# Optimal scaling of the Metropolis-adjusted Langevin algorithm (MALA)

## Statement

**Conventions.** The target on $\mathbb R^d$ has density $\prod_{i=1}^d f(x_i)$ with $f=e^{g}>0$ normalised. The function $g$ is smooth, its derivatives grow at most polynomially, and $f$ has finite moments of every order. The chain is stationary. $E$ is the mean over $x\sim f$ and standard normal noise $z$; $\varphi$ and $\Phi$ are the standard normal density and distribution function. Each coordinate is proposed as

- MALA, $n=3$: $\;y=x+\sigma z+\tfrac{\sigma^2}{2}g'(x)$,
- random-walk Metropolis, $n=1$: $\;y=x+\sigma z$,

with $\sigma^2=l^2d^{-1/n}$ and $l>0$ fixed. All coordinates are accepted or rejected together.

**Result.** As $d\to\infty$, the logarithm of the Metropolis–Hastings ratio tends in law to a Gaussian with variance $S^2$ and mean $-S^2/2$, where $S=\kappa l^n$ and

$$\kappa^2=K^2=\frac{E[5g'''^2-3g''^3]}{48}\ \ (n=3),\qquad \kappa^2=E[g'^2]\ \ (n=1).$$

The mean acceptance tends to $a(l)=2\Phi(-S/2)$. The speed, defined as $d^{1/n}$ times the mean squared jump of one coordinate per step, tends to

$$v(l)=l^2\,2\Phi(-\kappa l^n/2).$$

It has one maximum, at acceptance 0.574 for MALA and 0.234 for random-walk Metropolis, whatever $g$ is. With cost defined as the reciprocal of the mean squared jump, the cost grows as $d^{1/3}$ for MALA and as $d$ for the random walk.

How much speed is lost when the acceptance misses its optimum? The plot shows the limiting speed $v$ against the acceptance $a$ as $l$ varies, with each algorithm's speed divided by its own maximum, so that $\kappa$ drops out. MALA run at the random walk's optimal acceptance reaches only a fraction 0.67 of its maximum speed, and the random walk run at MALA's optimal acceptance a fraction 0.55.

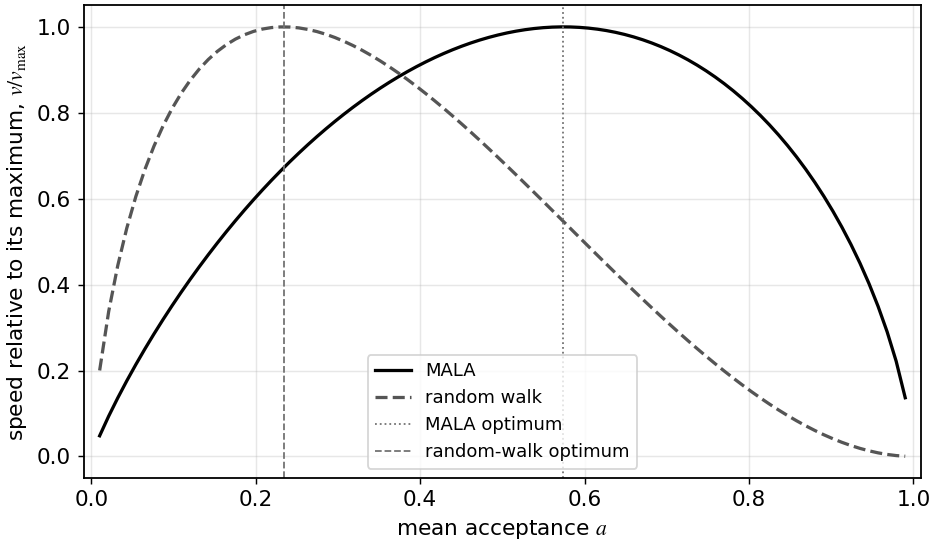

**Hydrogen monolayer on W(100).** The model has 1000 H adatoms in uncoupled harmonic wells on a rigid surface, with classical Boltzmann statistics at 600 K. The assumed force constants are 30 N/m for both lateral directions and 60 N/m for the normal one. The scaled displacements $x=u\sqrt{k/k_BT}$ make all $d=3N$ coordinates standard normal. Then $g''=-1$ and $g'''=0$, so $K=1/4$, while $E[g'^2]=1$.

| Limit formulas at $d=3N$ | MALA | Random walk |
|---|---|---|
| optimal $l$ | 1.65 | 2.38 |
| optimal $\sigma$ | 0.435 | 0.0435 |
| lateral noise width $\sigma\sqrt{k_BT/k}$ (pm) | 7.22 | 0.722 |
| normal noise width (pm) | 5.11 | 0.511 |
| cost (steps per unit squared jump in $x$) | 9.22 | 2260 |

## First derivation: density ratio and central limit theorem

**Log ratio of one coordinate.** Let $q(x,y)$ be the proposal density, $\delta=y-x$, and $R=\ln[f(y)q(y,x)/(f(x)q(x,y))]$. For MALA the two Gaussian exponents give

$$R=g(y)-g(x)-\frac{(\delta+\sigma^2g'(y)/2)^2-(\delta-\sigma^2g'(x)/2)^2}{2\sigma^2}.$$

Expanding the squares,

$$R=g(y)-g(x)-\frac{\delta}{2}[g'(x)+g'(y)]-\frac{\sigma^2}{8}[g'(y)^2-g'(x)^2].$$

The first three terms are the error of the trapezoidal rule, $-\delta^3g'''(x)/12+O(\delta^4)$. The last bracket is $2g'g''\delta+O(\delta^2)$. With $\delta=\sigma z+O(\sigma^2)$,

$$R=-\sigma^3\left(\frac{z^3g'''}{12}+\frac{z\,g'g''}{4}\right)+O(\sigma^4).$$

The remainder is bounded by $\sigma^4$ times a polynomial in $|x|,|z|$ for $\sigma\le1$, so its moments are controlled.

**Variance.** From $E z^2=1$, $E z^4=3$, $E z^6=15$,

$$K^2=E\left[\frac{5g'''^2}{48}+\frac{g'g''g'''}{8}+\frac{g'^2g''^2}{16}\right].$$

Since $f'=g'f$, integration by parts gives

$$E[g'^2g''^2]=-E[(g'g''^2)']=-E[g''^3+2g'g''g'''].$$

The mixed terms cancel, leaving the stated $K^2$. It is positive: if the cubic term vanished for all $z$, then $g'''=0$ and $g'g''=0$, so $g$ would be linear and $f$ not normalisable.

For the random walk, $R=g(y)-g(x)=\sigma zg'+O(\sigma^2)$, with leading variance $\sigma^2E[g'^2]$. In both cases

$$E R^2=\kappa^2\sigma^{2n}+O(\sigma^{2n+1}),\qquad E|R|^3=O(\sigma^{3n}).$$

**Mean.** Exchanging $x$ and $y$ in the double integral over $f(x)q(x,y)$ gives $E[e^RF(R)]=E[F(-R)]$. In particular $E e^R=1$. The bound

$$|e^R-1-R-R^2/2|\le |R|^3(1+e^R)/6$$

has mean at most $E|R|^3/3$. Hence $E R=-\tfrac12E R^2+O(\sigma^{3n})$.

**Limit.** Since $\sigma^{2n}=l^{2n}/d$, the sum of the $d$ independent log ratios has mean tending to $-S^2/2$ and variance tending to $S^2$. Also $d\,E|R|^3=O(d^{-1/2})$, so Lyapunov's central limit theorem gives the Gaussian $Z\sim N(-S^2/2,S^2)$. The function $\min(1,e^Z)$ is bounded and continuous, therefore

$$a=P(Z>0)+E[e^Z;Z<0]=\Phi(-S/2)+\Phi(-S/2).$$

The second term follows because the factor $e^Z$ shifts the Gaussian mean to $+S^2/2$.

**Speed.** Split the total log ratio into $A+R_1$, where $A$ excludes coordinate 1. Since $|\min(1,e^{A+R_1})-\min(1,e^A)|\le|R_1|$, the mean squared jump is

$$E[\delta_1^2]\,E[\min(1,e^A)]+O(E[\delta_1^2|R_1|])=\sigma^2a(l)+o(\sigma^2).$$

Multiplication by $d^{1/n}$ gives $v(l)=l^2a(l)$.

**Maximum.** Put $u=S/2$. Then $v\propto u^{2/n}\Phi(-u)$ and

$$\frac{d\ln v}{d\ln u}=\frac2n-u\lambda(u),\qquad \lambda(u)=\frac{\varphi(u)}{\Phi(-u)}.$$

For $u>0$, $u\Phi(-u)<\int_u^\infty t\varphi(t)\,dt=\varphi(u)$, so $\lambda>u$ and $\lambda'=\lambda(\lambda-u)>0$. Thus $u\lambda$ rises from 0 without bound and crosses $2/n$ once. The crossing is at $u=$ 0.562 for $n=3$ and $u=$ 1.19 for $n=1$. The acceptance $2\Phi(-u)$ has the stated values, and $l=(2u/\kappa)^{1/n}$. At this fixed $l$ the cost is $d^{1/n}/v(l)$ to leading order.

## Second derivation: leapfrog energy error and Fourier integral

**Phase space.** Let $V=-g$, $p=z$ and $H=p^2/2+V(x)$. One leapfrog step of length $\sigma$ is

$$x'=x+\sigma p-\tfrac{\sigma^2}{2}V'(x),\qquad p'=p-\tfrac{\sigma}{2}[V'(x)+V'(x')].$$

Here $x'$ is the MALA proposal, and the noise needed for the reverse proposal is $-p'$. The log ratio of one coordinate is therefore $-\Delta$ with $\Delta=H(x',p')-H(x,p)$. For the random walk the map is $x'=x+\sigma p$, $p'=p$, and the same statement holds.

**Energy error.** Define $\{F,G\}=F_xG_p-F_pG_x$, $L_FG=\{G,F\}$ and $T=p^2/2$. The leapfrog step acts on functions as $e^{\sigma L_V/2}e^{\sigma L_T}e^{\sigma L_V/2}$. The symmetric Baker–Campbell–Hausdorff formula, read as an identity of Taylor coefficients, is

$$\ln(e^{B/2}e^Ae^{B/2})=A+B+\tfrac1{12}[A,[A,B]]-\tfrac1{24}[B,[B,A]]+\dots$$

The Jacobi identity gives $[L_F,L_G]=L_{\{G,F\}}$. With $\{\{V,T\},T\}=p^2V''$ and $\{\{T,V\},V\}=V'^2$, the step conserves, up to $O(\sigma^5)$,

$$H+\sigma^2H_2,\qquad H_2=\frac{p^2V''}{12}-\frac{V'^2}{24}.$$

Consequently $\Delta=-\sigma^2[H_2(x',p')-H_2(x,p)]+O(\sigma^5)=-\sigma^3D+O(\sigma^4)$, where

$$D=p\,\partial_xH_2-V'\partial_pH_2=\frac{p^3V'''}{12}-\frac{pV'V''}{4}.$$

**Variance by an adjoint operator.** Write $p^3=(p^3-3p)+3p$. The polynomials $p^3-3p$ and $p$ are orthogonal under the normal law, with mean squares 6 and 1. Let $\partial^*w=V'w-w'$, the adjoint of $\partial=d/dx$ under $f$. Then

$$D=\frac{(p^3-3p)V'''}{12}-\frac p4\,\partial^*V'',\qquad K^2=\frac{E[V'''^2]}{24}+\frac{E[(\partial^*V'')^2]}{16}.$$

Since $\partial\partial^*w=\partial^*\partial w+V''w$, one has $E[(\partial^*w)^2]=E[w'^2+V''w^2]$. Setting $w=V''$ gives

$$K^2=\frac{5E[V'''^2]+3E[V''^3]}{48},$$

which is the stated formula with $V=-g$. For the random walk, $\Delta=\sigma pV'+O(\sigma^2)$ gives $\kappa^2=E[V'^2]$.

**Symmetry.** The map $(x,p)\mapsto(x',-p')$ preserves volume, is its own inverse and reverses the sign of $\Delta$. Changing variables in the integral over $e^{-H}$ gives $E[F(\Delta)]=E[F(-\Delta)e^{-\Delta}]$. Hence $E e^{-\Delta}=1$, and

$$M(s)=E[e^{-\Delta/2+is\Delta}]=E[e^{-\Delta/2}\cos s\Delta]$$

is real. Using $1=E[e^{-\Delta/2}\cosh(\Delta/2)]$,

$$1-M(s)=E\left[e^{-\Delta/2}\left(\cosh\tfrac\Delta2-\cos s\Delta\right)\right]=\tfrac12\left(s^2+\tfrac14\right)\kappa^2\sigma^{2n}+o(\sigma^{2n}).$$

The remainder is controlled by $E|\Delta|^3$ and $E\Delta^4$, because the symmetry removes the factors $e^{-\Delta}$ from their means. With $\sigma^{2n}=l^{2n}/d$,

$$M(s)^d\to e^{-(s^2+1/4)S^2/2}.$$

**Gaussian law.** Let $\Delta_{\rm tot}$ be the sum over coordinates. Its law weighted by $e^{-\Delta_{\rm tot}/2}$ thus tends to $e^{-S^2/8}N(0,S^2)$. Removing the weight gives $N(S^2/2,S^2)$, which has total mass one, so no probability escapes. The log ratio $-\Delta_{\rm tot}$ has the stated law.

**Acceptance.** Write $\min(1,e^{-\Delta_{\rm tot}})=e^{-\Delta_{\rm tot}/2}e^{-|\Delta_{\rm tot}|/2}$ and represent the last factor by its Fourier integral:

$$a_d=\frac1{2\pi}\int_{-\infty}^{\infty}\frac{M(s)^d}{s^2+1/4}\,ds\;\to\; a=\frac1{2\pi}\int_{-\infty}^{\infty}\frac{e^{-(s^2+1/4)S^2/2}}{s^2+1/4}\,ds.$$

Dominated convergence applies because $|M|\le E e^{-\Delta/2}\le1$. Differentiation gives $da/dS=-\varphi(S/2)$. With $a=1$ at $S=0$, this integrates to $a=2\Phi(-S/2)$.

**Speed.** For the squared jump of coordinate 1, one factor $M$ in $a_d$ is replaced by $E[\delta^2e^{-\Delta/2+is\Delta}]$, with $\delta=x'-x$. Divided by $\sigma^2$, this tends to 1 for each $s$. Its modulus is at most $E[\delta^2(1+e^{-\Delta})]/\sigma^2=2E[\delta^2]/\sigma^2$, since $\delta^2$ is unchanged by the map. Dominated convergence gives $v=l^2a$ and the cost $d^{1/n}/v$.

**Maximum.** With $u=S/2$, the sign of $dv/du$ is that of

$$G(u)=2\Phi(-u)-nu\varphi(u),\qquad G'(u)=\varphi(u)(nu^2-n-2).$$

$G$ starts at 1, falls to a minimum and then rises towards 0. It is negative on the rising part, so it has one zero, where $v$ is largest. Solving $2\Phi(-u)=nu\varphi(u)$ gives acceptances 0.574 for $n=3$ and 0.234 for $n=1$.

**The monolayer at finite size.** For $V=x^2/2$ the MALA step conserves $p^2+(1-\sigma^2/4)x^2$, so $\Delta=\sigma^2(x'^2-x^2)/8$. This is a quadratic form in two normal variables, and its Gaussian integral is

$$M(s)=\left[1+\frac{\sigma^6}{16}\left(s^2+\frac14\right)\right]^{-1/2}.$$

Substituting $s=\tfrac12\tan\theta$ in the integral for $a_d$,

$$a_d=\frac2\pi\int_0^{\pi/2}\left(1+\frac{\sigma^6}{64\cos^2\theta}\right)^{-d/2}d\theta.$$

At the tabulated MALA step the 1000 adatoms give $a_d=$ 0.574278, against the limit 0.574236.

## What each route assumes

Both routes assume independent, identically distributed coordinates, stationarity, and the smoothness, growth and moment conditions stated at the start.

- **First route:** a positive proposal density in both directions, so that $x$ and $y$ can be exchanged; a third-moment bound for Lyapunov's theorem; and vanishing boundary terms in the integration by parts. The growth and moment conditions supply the last two.
- **Second route:** noise that can be read as a Gaussian momentum, and a volume-preserving, reversible map. It uses the leapfrog Taylor expansion, third- and fourth-moment bounds, and vanishing boundary terms for the adjoint. It obtains the Gaussian law from $M(s)^d$ without invoking a central limit theorem.
- **Monolayer values:** classical statistics, uncoupled harmonic wells, a rigid surface and the assumed force constants. The formula for $a_d$ holds at every $d$ under these premises; the tabulated optimum uses the limit $d\to\infty$.